# How many small irreps does Pnma have at R, S, T and U, and what are their dimensions?

## Question

I want to label the Bloch states of SnSe, taken as a crystal with space group Pnma, at four points on the zone boundary. The point group $D_{2h}$ is abelian, so its eight ordinary irreps are one-dimensional. How do the screw axes and glide planes change this count?

The lattice is primitive orthorhombic. For the cell I assume the round model values $a$ = 1.2 nm, $b$ = 0.4 nm and $c$ = 0.45 nm along $x$, $y$, $z$. A Seitz symbol acts as $\{g|\tau\}\mathbf r=g\mathbf r+\tau$. With $m_x$ the mirror that reverses $x$, $2_x$ the twofold rotation about $x$ and $I$ the inversion, the translations attached to the point operations are:

| $g$ | $E$, $I$ | $m_x$, $2_x$ | $m_y$, $2_y$ | $m_z$, $2_z$ |
|---|---|---|---|---|
| $\tau_g$ | $(0,0,0)$ | $(a/2,b/2,c/2)$ | $(0,b/2,0)$ | $(a/2,0,c/2)$ |

The wave vectors are $\mathbf k=\pi(n_1/a,\,n_2/b,\,n_3/c)$, where $(n_1,n_2,n_3)$ is $(1,1,1)$ at R, $(1,1,0)$ at S, $(0,1,1)$ at T and $(1,0,1)$ at U.

1. What general rule gives the number and dimensions of the small irreps, and how is it proved?
2. What does it give at these four points without spin, and what are the matrices?
3. What changes for spin 1/2?
4. Can the spinless dimensions be seen in a spectrum? Take a model with eight states, one for each point operation, in which the three mirrors couple the states with assumed strengths $\varepsilon_1$ = 0.1 eV, $\varepsilon_2$ = 0.2 eV and $\varepsilon_3$ = 0.4 eV.

## Answer

Without spin there are two small irreps of dimension 2 at each of R, S and T, and eight of dimension 1 at U. With spin 1/2 there are two double-valued irreps of dimension 2 at each of the four points. The fractional translations enter through phases that can make the matrices of commuting point operations anticommute.

Throughout, representations are complex and finite-dimensional, and the symmetry operations are unitary. Time reversal is left out until the last section.

### 1. Small irreps are projective irreps of a finite group

Let an operation act on a wave function by $\psi(\mathbf r)\to\psi(\{g|\tau\}^{-1}\mathbf r)$. A lattice translation $\mathbf t$ then multiplies a Bloch function by $e^{-i\mathbf k\cdot\mathbf t}$. The little co-group $P_k$ consists of the point operations that leave $\mathbf k$ unchanged up to a reciprocal lattice vector, and the little group consists of all space-group elements with $g$ in $P_k$. A *small* representation $\Gamma$ is a representation of the little group with $\Gamma(\{E|\mathbf t\})=e^{-i\mathbf k\cdot\mathbf t}\,\mathbb 1$.

Define

$$D(g)=e^{i\mathbf k\cdot\tau_g}\,\Gamma(\{g|\tau_g\}).$$

Adding a lattice vector to $\tau_g$ changes the two factors by opposite phases, so $D$ is a function on $P_k$. The product rule $\{g|\tau_g\}\{h|\tau_h\}=\{gh|\tau_g+g\tau_h\}$ gives

$$D(g)D(h)=\omega(g,h)\,D(gh),\qquad \omega(g,h)=e^{i\mathbf k\cdot(\tau_h-g\tau_h)}.\tag{1}$$

The *factor system* $\omega$ has unit modulus and equals 1 when either argument is $E$. Since $\tau_{gh}$ differs from $\tau_g+g\tau_h$ by a lattice vector, substitution shows that

$$\omega(f,g)\,\omega(fg,h)=\omega(f,gh)\,\omega(g,h).\tag{2}$$

The matrices $D$ and $\Gamma$ differ by scalars, so they have the same invariant subspaces. The small irreps therefore correspond one to one to the irreducible solutions of (1), the projective irreps of $P_k$ with this $\omega$.

A rephasing $D(g)\to\phi(g)D(g)$ multiplies $\omega(g,h)$ by $\phi(g)\phi(h)/\phi(gh)$ and changes neither the number of irreps nor their dimensions. Factor systems related in this way form a class. The class is called trivial if it contains $\omega=1$.

### 2. The sum of the squared dimensions

Take a vector space $A$ with one orthonormal basis vector $e_g$ for each element of $P_k$, and define the product

$$e_ge_h=\omega(g,h)\,e_{gh}.$$

By (2) this product is associative, so $A$ is an algebra of dimension $|P_k|$. Left multiplication, $L(g)e_h=e_ge_h$, satisfies (1) and is called the regular projective representation.

Any solution of (1) becomes unitary when a scalar product is averaged over the matrices $D(g)$, because the phases $\omega$ cancel in the average. The orthogonal complement of an invariant subspace is then invariant, so $L$ is a direct sum of irreps.

Consider a linear map from $A$ to the space of an irrep $D_\alpha$ of dimension $d_\alpha$ that intertwines $L$ with $D_\alpha$. It is fixed by the image $v$ of $e_E$, since it must send $e_g$ to $D_\alpha(g)v$, and every choice of $v$ gives such a map. These maps thus form a space of dimension $d_\alpha$. By Schur's lemma, that dimension is the number of times $D_\alpha$ occurs in $L$. Comparing dimensions gives

$$\sum_{\alpha=1}^{N}d_\alpha^2=|P_k|,\tag{3}$$

where $N$ is the number of inequivalent irreps.

### 3. The number of irreps

Send each element of $A$ to its $N$ matrices in the irreps. An element that vanishes in every irrep vanishes in $L$, and applying it to $e_E$ shows that it is zero. The map is therefore injective, and by (3) it is an isomorphism of $A$ onto a direct sum of $N$ full matrix algebras. The centre of each matrix algebra consists of the multiples of its unit matrix. Hence $N$ is the dimension of the centre of $A$.

To find the centre in the basis $e_g$, use

$$e_he_ge_h^{-1}=\frac{\omega(h,g)}{\omega(hgh^{-1},h)}\,e_{hgh^{-1}}.$$

If $\sum_g c_ge_g$ is central, this relation fixes all the coefficients on a conjugacy class in terms of any one of them. When $h$ commutes with $g$, it also relates $c_g$ to itself:

$$c_g=\beta(h,g)\,c_g,\qquad \beta(h,g)=\frac{\omega(h,g)}{\omega(g,h)}.$$

For commuting elements $\beta$ is unchanged by rephasing. Call $g$ **$\omega$-regular** if $\beta(h,g)=1$ for every $h$ that commutes with $g$.

If $g$ is not regular, $c_g=0$, and the coefficients vanish on its whole class. If $g$ is regular, the element $\sum_h e_he_ge_h^{-1}$ is central and is supported on the class of $g$. It is nonzero, because its coefficient of $e_g$ is the number of elements that commute with $g$. Regularity is thus a property of a whole class, and each regular class contributes one dimension to the centre:

$$N=\text{number of }\omega\text{-regular conjugacy classes of }P_k.\tag{4}$$

The same count can be written as a sum. The maps $x\mapsto e_hxe_h^{-1}$ form an ordinary representation of $P_k$ on $A$, and their average projects onto the centre. The trace of that projector is

$$N=\frac1{|P_k|}\sum_{g,h:\;gh=hg}\beta(h,g).\tag{5}$$

### 4. Abelian and cyclic co-groups

If $P_k$ is abelian, each class is a single element, and

$$D(g)D(h)=\beta(g,h)\,D(h)D(g)$$

for all pairs. Moving $D(g)$ through a product of two matrices shows that $\beta$ is multiplicative in each argument. The regular elements therefore form a subgroup $Z_\omega$, and (4) gives $N=|Z_\omega|$.

Let $\chi(g)=\operatorname{tr}D(g)$ for a unitary irrep of dimension $d$. If $g$ is regular, $D(g)$ commutes with every matrix of the irrep. By Schur's lemma it is a phase times the unit matrix, so $|\chi(g)|=d$. If $g$ is not regular, there is an $h$ with $D(h)D(g)D(h)^{-1}=\beta(h,g)D(g)$ and $\beta(h,g)\ne1$. Taking the trace gives $\chi(g)=0$.

Now average the map $X\mapsto D(g)XD(g)^{-1}$ over the group. The average projects onto the matrices that commute with the irrep, so by Schur's lemma its trace is 1. The trace of each term is $|\chi(g)|^2$, which gives $\sum_g|\chi(g)|^2=|P_k|$. The left side equals $|Z_\omega|d^2$. All irreps of an abelian $P_k$ with a given $\omega$ therefore have the same dimension:

$$\boxed{N=|Z_\omega|,\qquad d=\sqrt{\frac{|P_k|}{|Z_\omega|}}}\tag{6}$$

If $P_k$ is cyclic, with generator $g$ of order $p$, then $e_g^{\,p}=\mu e_E$ for some phase $\mu$. Choose a $p$-th root of $\mu$ and set $f=\mu^{-1/p}e_g$. The powers $f^0,\dots,f^{p-1}$ are a rephased basis that multiplies with $\omega=1$. The class is trivial, and there are $p$ irreps with $d=1$.

For example, a generic point on the face $k_y=\pi/b$ of the Pnma zone has $P_k=\{E,m_y\}$. Equation (1) gives $\omega(m_y,m_y)=e^{i(2\pi/b)(b/2)}=-1$, and the two irreps are the numbers $D(m_y)=\pm i$.

### 5. The factor system of Pnma at the four points

In the model cell, the nonzero components of $\mathbf k$ are $\pi/a$ = 2.62 nm⁻¹, $\pi/b$ = 7.85 nm⁻¹ and $\pi/c$ = 6.98 nm⁻¹. Reversing any of them changes $\mathbf k$ by a reciprocal lattice vector. At all four points, then, $P_k=D_{2h}$ and $|P_k|=8$.

Write $g=m_x^{s_1}m_y^{s_2}m_z^{s_3}$ with each $s_j$ equal to 0 or 1, and use $s'_j$ for the exponents of $h$. Up to lattice vectors, your table reads

$$\tau_h=\tfrac12\big(a(s'_1+s'_3),\;b(s'_1+s'_2),\;c(s'_1+s'_3)\big).$$

Since $g$ is diagonal, the phase in (1) is $(\mathbf k-g\mathbf k)\cdot\tau_h$, with $\mathbf k-g\mathbf k=2\pi(n_1s_1/a,\,n_2s_2/b,\,n_3s_3/c)$. The lengths cancel and leave

$$\omega(g,h)=(-1)^{n_1s_1(s'_1+s'_3)+n_2s_2(s'_1+s'_2)+n_3s_3(s'_1+s'_3)}.\tag{7}$$

The counts below are therefore independent of the assumed cell edges.

Because $\beta$ is multiplicative, its values on the three pairs of mirrors determine it. From (1),

$$\beta(g,h)=e^{-i\mathbf k\cdot\Delta},\qquad \Delta=\tau_g+g\tau_h-\tau_h-h\tau_g.$$

Here $\Delta$ is the lattice vector by which the two orders of the space-group product differ. For the three pairs:

- $(m_x,m_y)$: $\Delta_{12}=(0,b,0)$ = (0, 0.4, 0) nm.
- $(m_x,m_z)$: $\Delta_{13}=(-a,0,c)$ = (−1.2, 0, 0.45) nm.
- $(m_y,m_z)$: $\Delta_{23}=(0,0,0)$.

At S, for instance, $\mathbf k\cdot\Delta_{13}$ = (2.62 nm⁻¹)(−1.2 nm) = −3.14 rad, which is $-\pi$. The matrices of $m_x$ and $m_z$ anticommute there. At U the $z$ component adds (6.98 nm⁻¹)(0.45 nm) = 3.14 rad, so the total phase is zero and the same two operations have commuting matrices. The full set of phases is:

| Point | $\mathbf k\cdot\Delta_{12}$ | $\mathbf k\cdot\Delta_{13}$ | $\mathbf k\cdot\Delta_{23}$ | Anticommuting pairs |
|---|---|---|---|---|
| R | $\pi$ | 0 | 0 | $(m_x,m_y)$ |
| S | $\pi$ | $-\pi$ | 0 | $(m_x,m_y)$, $(m_x,m_z)$ |
| T | $\pi$ | $\pi$ | 0 | $(m_x,m_y)$, $(m_x,m_z)$ |
| U | 0 | 0 | 0 | none |

### 6. Regular elements and the spinless result

Write $\beta(g,h)=(-1)^{\sum_{ij}s_iB_{ij}s'_j}$, where $B$ is a symmetric matrix of integers modulo 2 with zero diagonal. The phases above give

$$B_{12}=n_2,\qquad B_{13}=n_1+n_3,\qquad B_{23}=0\pmod 2.$$

An element is regular if and only if $Bs=0$ modulo 2. If $B=0$, all eight elements are regular. Otherwise a nonzero entry supplies a nonvanishing $2\times2$ minor, so the rank is at least 2. Direct multiplication shows that

$$s=(B_{23},\,B_{13},\,B_{12})\tag{8}$$

is a nonzero solution. The rank is then 2, and $Z_\omega$ consists of $E$ and the element (8).

At R this element is $s=(0,0,1)$, which is $m_z$. At S and T it is $s=(0,1,1)$, which is $m_ym_z=2_x$. Equation (6) now gives:

| Point | $Z_\omega$ | Number $N$ | Dimension $d$ |
|---|---|---|---|
| R | $E$, $m_z$ | 2 | 2 |
| S | $E$, $2_x$ | 2 | 2 |
| T | $E$, $2_x$ | 2 | 2 |
| U | all of $D_{2h}$ | 8 | 1 |

Each row satisfies $Nd^2=8$, as (3) requires. Summing $\beta$ over all ordered pairs directly from (7) gives 16, 16, 16 and 64 at R, S, T and U. Division by 8, as in (5), reproduces the column $N$.

At U the factor system is not identically 1, since $\omega(m_x,m_x)=-1$. Its class is nevertheless trivial: any one-dimensional irrep gives $\omega(g,h)=D(g)D(h)/D(gh)$, which the rephasing $\phi=1/D$ removes.

### 7. The matrices

Let $M_j=\{m_j|\tau_{m_j}\}$. The product rule gives $M_x^2=\{E|(0,b,c)\}$, $M_y^2=\{E|0\}$ and $M_z^2=\{E|(a,0,0)\}$. A small representation must therefore obey

$$\Gamma(M_x)^2=(-1)^{n_2+n_3},\qquad\Gamma(M_y)^2=1,\qquad\Gamma(M_z)^2=(-1)^{n_1},$$

together with the commutation signs of section 5. Every element of the little group is a lattice translation times $M_x^{s_1}M_y^{s_2}M_z^{s_3}$, so these relations fix all products. In terms of Pauli matrices, they are solved by:

| Point | $\Gamma(M_x)$ | $\Gamma(M_y)$ | $\Gamma(M_z)$ |
|---|---|---|---|
| R | $\sigma_x$ | $\sigma_z$ | $\pm i\,\mathbb 1$ |
| S | $i\sigma_x$ | $\sigma_z$ | $\pm i\sigma_z$ |
| T | $\sigma_x$ | $\sigma_z$ | $\pm\sigma_z$ |
| U | $\pm i$ | $\pm1$ | $\pm i$ |

The three signs at U are independent and give the eight irreps. The two-dimensional representations are irreducible because $\sigma_x$ and $\sigma_z$ have no common eigenvector. The character of the regular element distinguishes the two choices of sign: $\operatorname{tr}\Gamma(M_z)=\pm2i$ at R, while $\operatorname{tr}\Gamma(M_yM_z)$ is $\pm2i$ at S and $\pm2$ at T. By (3) the list is complete.

### 8. Spin 1/2

In a double-valued representation a rotation by $2\pi$ acts as $-1$. A mirror is the inversion times a twofold rotation, so choose the spin matrices $u(m_j)=-i\sigma_j$, and for a general element take the ordered product $u(g)=u(m_x)^{s_1}u(m_y)^{s_2}u(m_z)^{s_3}$. The three generators anticommute and square to $-1$. Reordering a product therefore gives

$$u(g)u(h)=\omega_s(g,h)\,u(gh),\qquad\omega_s(g,h)=(-1)^{\sum_{i\ge j}s_is'_j}.$$

The double-valued small irreps are the projective irreps of the same group $D_{2h}$ with factor system $\omega\,\omega_s$. The extra factor reverses all three commutation signs:

$$B_{12}=n_2+1,\qquad B_{13}=n_1+n_3+1,\qquad B_{23}=1\pmod 2.$$

Since $B_{23}=1$, the matrix $B$ is nonzero at every one of the four points. Equations (8) and (6) give:

| Point | $s$ from (8) | Regular elements | Number $N$ | Dimension $d$ |
|---|---|---|---|---|
| R | $(1,1,0)$ | $E$, $2_z$ | 2 | 2 |
| S | $(1,0,0)$ | $E$, $m_x$ | 2 | 2 |
| T | $(1,0,0)$ | $E$, $m_x$ | 2 | 2 |
| U | $(1,1,1)$ | $E$, $I$ | 2 | 2 |

At U the inversion is regular, so it acts as a scalar and each double-valued irrep has a definite parity. At R, S and T its character vanishes, so each double-valued irrep contains one even and one odd state.

### 9. The eight-state model

Let the eight spinless states be the vectors $e_g$, on which the symmetry acts through $L$. By section 2 each irrep occurs $d$ times. A Hamiltonian that commutes with $L$ should thus give four doublets at R, S and T and eight singlets at U, unless some of these levels coincide.

Right multiplication, $\rho(h)e_g=e_ge_h$, commutes with every $L(g)$ by associativity. It is unitary, and (7) gives $\rho(m_j)^2=(-1)^{n_j}$, with $j=1,2,3$ standing for $x,y,z$. The operators $Q_j=i^{n_j}\rho(m_j)$ are therefore unitary with square 1, and hence Hermitian. Take

$$H=\varepsilon_1Q_1+\varepsilon_2Q_2+\varepsilon_3Q_3.$$

The $Q_j$ commute or anticommute as the mirrors do in section 5. Any product of distinct $Q_j$ moves every basis vector and so is traceless. As a result, the sign combinations in each formula below occur equally often.

**At R**, $Q_3$ commutes with the anticommuting pair $Q_1$, $Q_2$. The square of $\varepsilon_1Q_1+\varepsilon_2Q_2$ is $\varepsilon_1^2+\varepsilon_2^2$, so

$$\mathcal E=\pm\varepsilon_3\pm\sqrt{\varepsilon_1^2+\varepsilon_2^2}.$$

The model's levels are ±0.176 eV and ±0.624 eV, each twofold.

**At S and T**, $Q_2Q_3$ commutes with all three operators. On its two eigenspaces $Q_3=\pm Q_2$, and $Q_2$ anticommutes with $Q_1$, so

$$\mathcal E=\pm\sqrt{\varepsilon_1^2+(\varepsilon_2\pm\varepsilon_3)^2}.$$

The levels are ±0.224 eV and ±0.608 eV, each twofold.

**At U**, all three operators commute, so

$$\mathcal E=\pm\varepsilon_1\pm\varepsilon_2\pm\varepsilon_3.$$

The levels are ±0.100 eV, ±0.300 eV, ±0.500 eV and ±0.700 eV, each nondegenerate. At all four points the degeneracies equal the dimensions given by (6).

The doublets at S and T and the singlets at U differ because $Q_1$ anticommutes with $Q_2$ and $Q_3$ in the first case and commutes with them in the second. The plot shows the positive levels at these points against $\varepsilon_1$, with $\varepsilon_2$ = 0.2 eV and $\varepsilon_3$ = 0.4 eV held fixed. Both spectra start from the same doublets at $\varepsilon_3\pm\varepsilon_2$, which $\varepsilon_1$ only shifts at S and T but splits linearly at U.

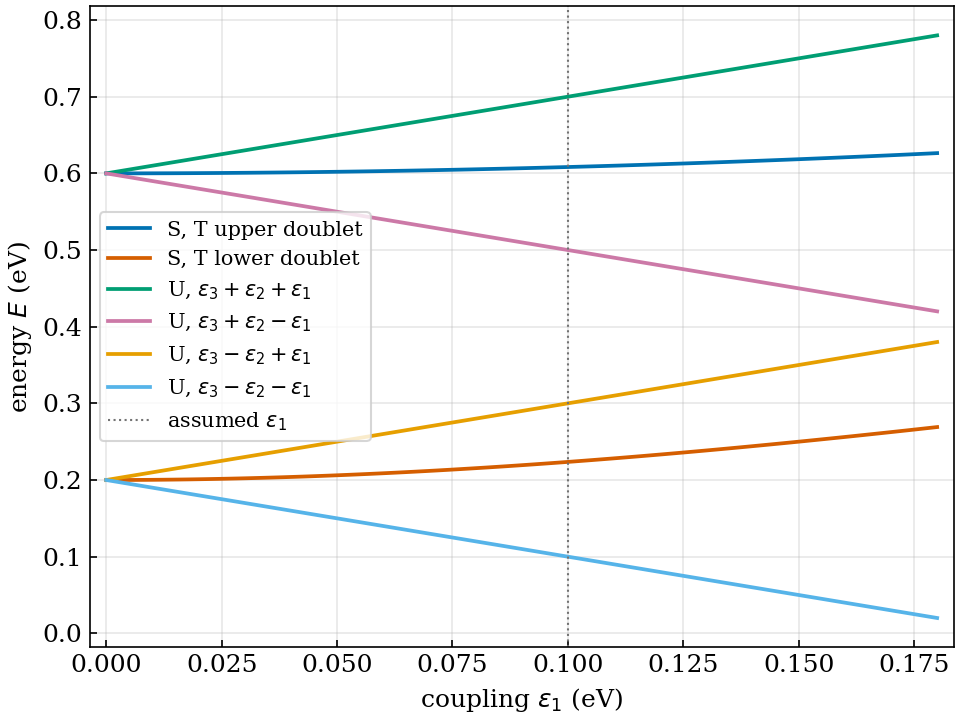

### 10. Adding time reversal at U

Suppose that a spinless Hamiltonian also commutes with time reversal $\Theta$, which is complex conjugation of the wave function. This operator commutes with the space-group operations, squares to 1 and sends $\mathbf k$ to $-\mathbf k$, which at U is equivalent to $\mathbf k$. The antiunitary product $\Theta\{2_x|\tau_{2_x}\}$ then squares to the translation $\{E|(a,0,0)\}$, which acts at U as $e^{-i(\pi/a)a}=-1$.

By Kramers' theorem, every level at U then has even degeneracy. The model of section 9, with its eight singlets, has the unitary symmetry without this antiunitary one. With time reversal imposed, the one-dimensional small irreps at U occur in degenerate pairs.